## Hydrogen diffusion and trapping beneath a receding silicon surface

**Problem.** A silicon surface recedes at constant speed $v$ in a hydrogen plasma. During steady etching the total hydrogen concentration falls exponentially with depth, with decay length $\lambda$. The following readings, for two runs at one temperature, are made up for this exercise.

| Run $i$ | $v_i$ (nm/s) | $\lambda_i$ (nm) |
|---|---|---|
| 1 | 0.100 | 19.0 |
| 2 | 2.00 | 8.3 |

The four errors are independent, with relative standard deviations $\epsilon_v=$ 2 % and $\epsilon_\lambda=$ 3 %. Infer the diffusivity $D$, the trapping rate $k$ and the ratio of trapped to mobile hydrogen, with their uncertainties.

**Model.** The solid is semi-infinite and free of hydrogen at great depth. Hydrogen enters through the surface, diffuses without field-driven drift and is captured irreversibly by uniform, immobile traps. The trapped concentration $C_t$ is taken to be far below the trap density, so capture proceeds at the rate $kC_m$, where $C_m$ is the mobile concentration. Both $D$ and $k$ are positive constants common to the two runs.

With $x$ fixed in the crystal and pointing inward, the depth below the surface is $z=x-vt$. For a steady profile $\partial_t$ at fixed $x$ becomes $-v\,d/dz$, so

$$DC_m''+vC_m'-kC_m=0,\qquad vC_t'+kC_m=0 .$$

Substituting $C_m\propto e^{-qz}$ gives $Dq^2-vq-k=0$. The roots have opposite signs, and decay at depth selects the positive one:

$$C_m=C_m(0)\,e^{-qz},\qquad q=\frac{v+\sqrt{v^2+4kD}}{2D}.$$

Integrating the second equation from great depth gives

$$C_t=\frac{k}{v}\int_z^\infty C_m\,dz'=\frac{k}{vq}\,C_m .$$

Both populations, and hence their sum, decay with $\lambda=1/q$. Their ratio $\rho=C_t/C_m=k\lambda/v$ is independent of depth.

**Inversion.** Multiplying the quadratic by $\lambda^2$ yields one linear condition per run,

$$D-k\lambda_i^2=v_i\lambda_i . \tag{1}$$

A single decay length therefore cannot separate $D$ from $k$. Two give, with $\Delta=\lambda_1^2-\lambda_2^2$,

$$k=\frac{v_2\lambda_2-v_1\lambda_1}{\Delta},\qquad D=\frac{\lambda_1\lambda_2\,(v_2\lambda_1-v_1\lambda_2)}{\Delta}.$$

**Error propagation.** Varying (1) to first order gives

$$\delta D-\lambda_i^2\,\delta k=r_i\equiv a_i\frac{\delta v_i}{v_i}+b_i\frac{\delta\lambda_i}{\lambda_i},$$

where $a_i=v_i\lambda_i$ and $b_i=v_i\lambda_i+2k\lambda_i^2$. The $r_i$ are independent, with variances $s_i^2=a_i^2\epsilon_v^2+b_i^2\epsilon_\lambda^2$. Solving the pair,

$$\delta k=\frac{r_2-r_1}{\Delta},\qquad \delta D=\frac{\lambda_1^2r_2-\lambda_2^2r_1}{\Delta},$$

and therefore

$$\sigma_k^2=\frac{s_1^2+s_2^2}{\Delta^2},\qquad \sigma_D^2=\frac{\lambda_1^4s_2^2+\lambda_2^4s_1^2}{\Delta^2}.$$

As the two speeds approach each other, $\Delta\to0$ while the $s_i$ remain nonzero, so these uncertainties diverge.

The ratio varies as $\delta\rho_i/\rho_i=\delta k/k+\delta\lambda_i/\lambda_i-\delta v_i/v_i$. Since $\delta k$ contains the same readings, the coefficients of each independent error are collected before squaring. With $g=k\Delta$,

$$\frac{\sigma_{\rho_i}^2}{\rho_i^2}=\frac{s_j^2}{g^2}+\left(1\pm\frac{a_i}{g}\right)^2\epsilon_v^2+\left(1\mp\frac{b_i}{g}\right)^2\epsilon_\lambda^2 ,$$

where $j$ denotes the other run, and the upper signs apply to run 1, the lower to run 2.

**Result.** The readings give these model parameters.

| Quantity | Value | Standard deviation |
|---|---|---|
| $D$ (nm²/s) | 20.1 | 1.0 |
| $k$ (s⁻¹) | 0.050 | 0.005 |
| $\rho_1$ | 9.6 | 0.7 |
| $\rho_2$ | 0.21 | 0.02 |

The relative uncertainty of $k$, 9.4 %, exceeds that of $D$, 5.0 %. Hydrogen is mostly trapped in the slow run and mostly mobile in the fast one: each ratio differs from unity by more than three standard deviations.

A plateau at $\sqrt{D/k}=$ 20.0 nm gives way to a fall as $D/v$ when the decay length is plotted against the speed, with $D$ and $k$ held at their inferred values. Trapped and mobile hydrogen are equally abundant in the bend, at $v=\sqrt{kD/2}=$ 0.71 nm/s. Run 1 lies near the plateau and mainly fixes $D/k$, while run 2 lies beyond the bend and mainly fixes $D$.

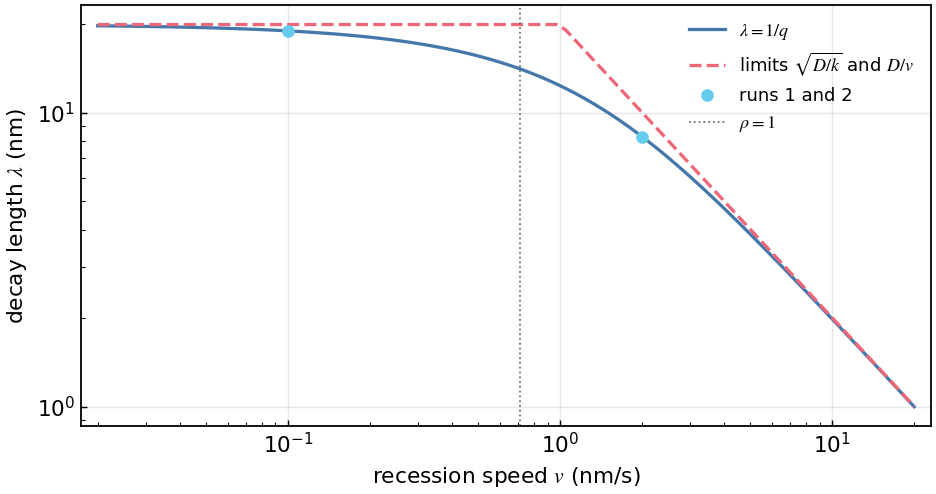

